A selected memory cell (10 kΩ in its low state, 1 MΩ in its high state) is read in series with a grounded sense resistor. The read margin is the difference in output voltage between the two states, divided by the read voltage. The circuit model takes the worst case for an array without selectors: ideal wires, floating unselected lines, and every unselected cell in its low state, at 20 times the selected cell's low resistance. Panel (a) shows the resistance that the sense resistor faces; the dotted lines mark where the best of the three resistors changes.

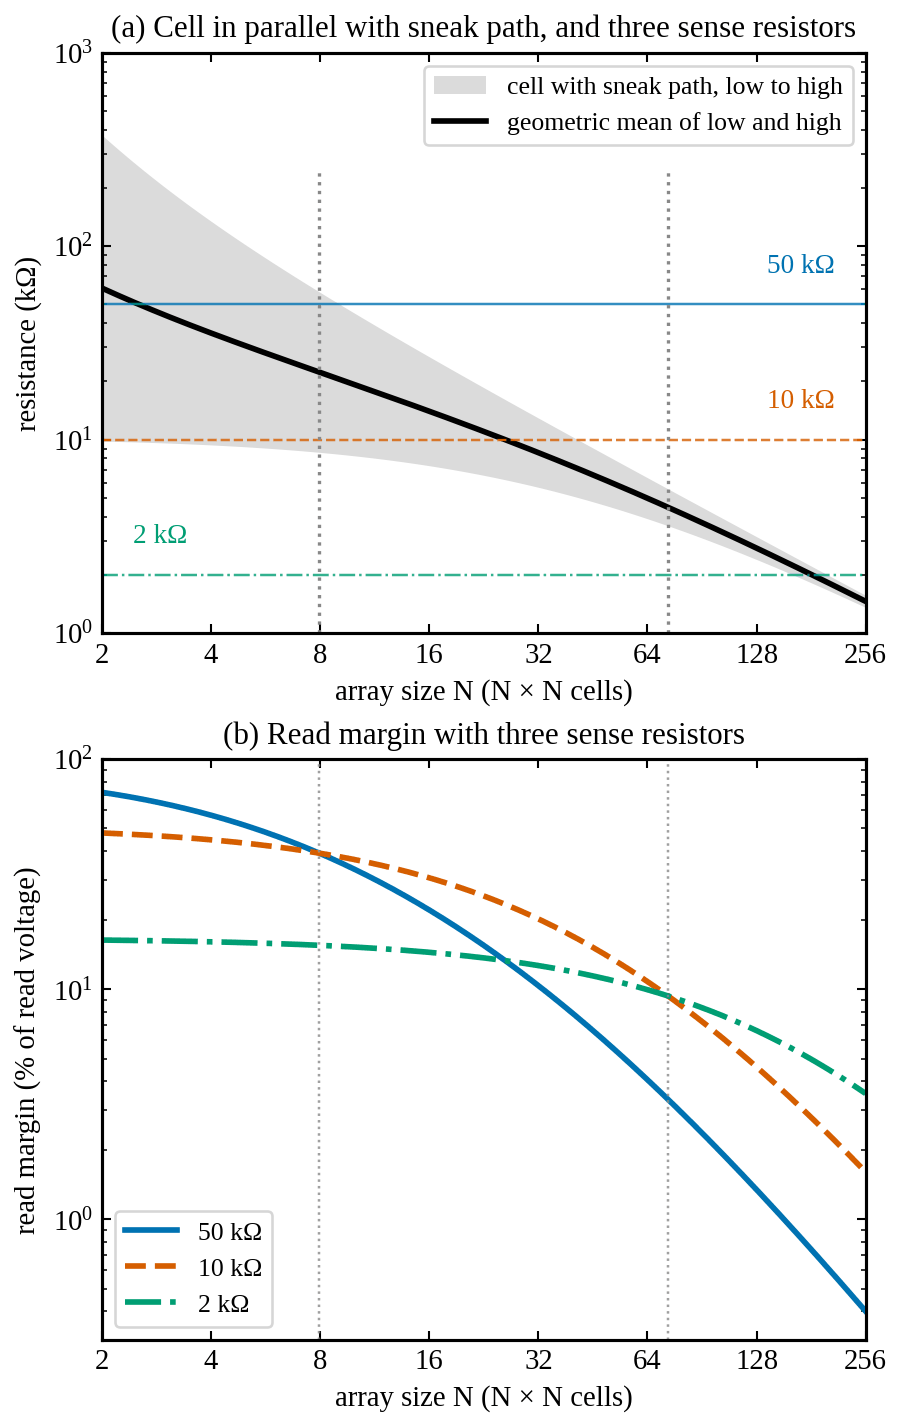

**The 10 kΩ resistor is replaced by one of 20 kΩ; the 50 kΩ and 2 kΩ resistors stay. Over which range of N does the 20 kΩ resistor give the largest margin of the three?**

A. N ≈ 2 to 21  
B. N ≈ 5 to 48  
C. N ≈ 16 to 150  
D. N ≈ 2.5 to 180

**Answer: B.** At each dotted line, the black curve passes midway, on the logarithmic scale, between the two resistors that tie in panel (b). This is exact: with $R_l$ and $R_h$ the low and high edges of the band, the margin of a sense resistor $s$ is

$$\frac{R_h-R_l}{s+R_l+R_h+R_lR_h/s},$$

which is unchanged when $s$ becomes $R_lR_h/s$. The resistor nearest the black curve in ratio therefore wins. The new ties lie where that curve passes $\sqrt{50\cdot20}\approx32$ kΩ and $\sqrt{20\cdot2}\approx6.3$ kΩ.

**Why the others fail**

- **A** is the range where 20 kΩ lies inside the grey band. At N = 2 it does, yet the black curve is nearer to 50 kΩ.
- **C** moves the range the wrong way. A larger sense resistor suits a larger cell resistance, hence a smaller array. At N = 128 the black curve is far nearer to 2 kΩ.
- **D** ends where the black curve meets 50 kΩ and 2 kΩ. There those resistors are at their own optimum, not tied with 20 kΩ.

Run time: the calculation behind this needed 0.03 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
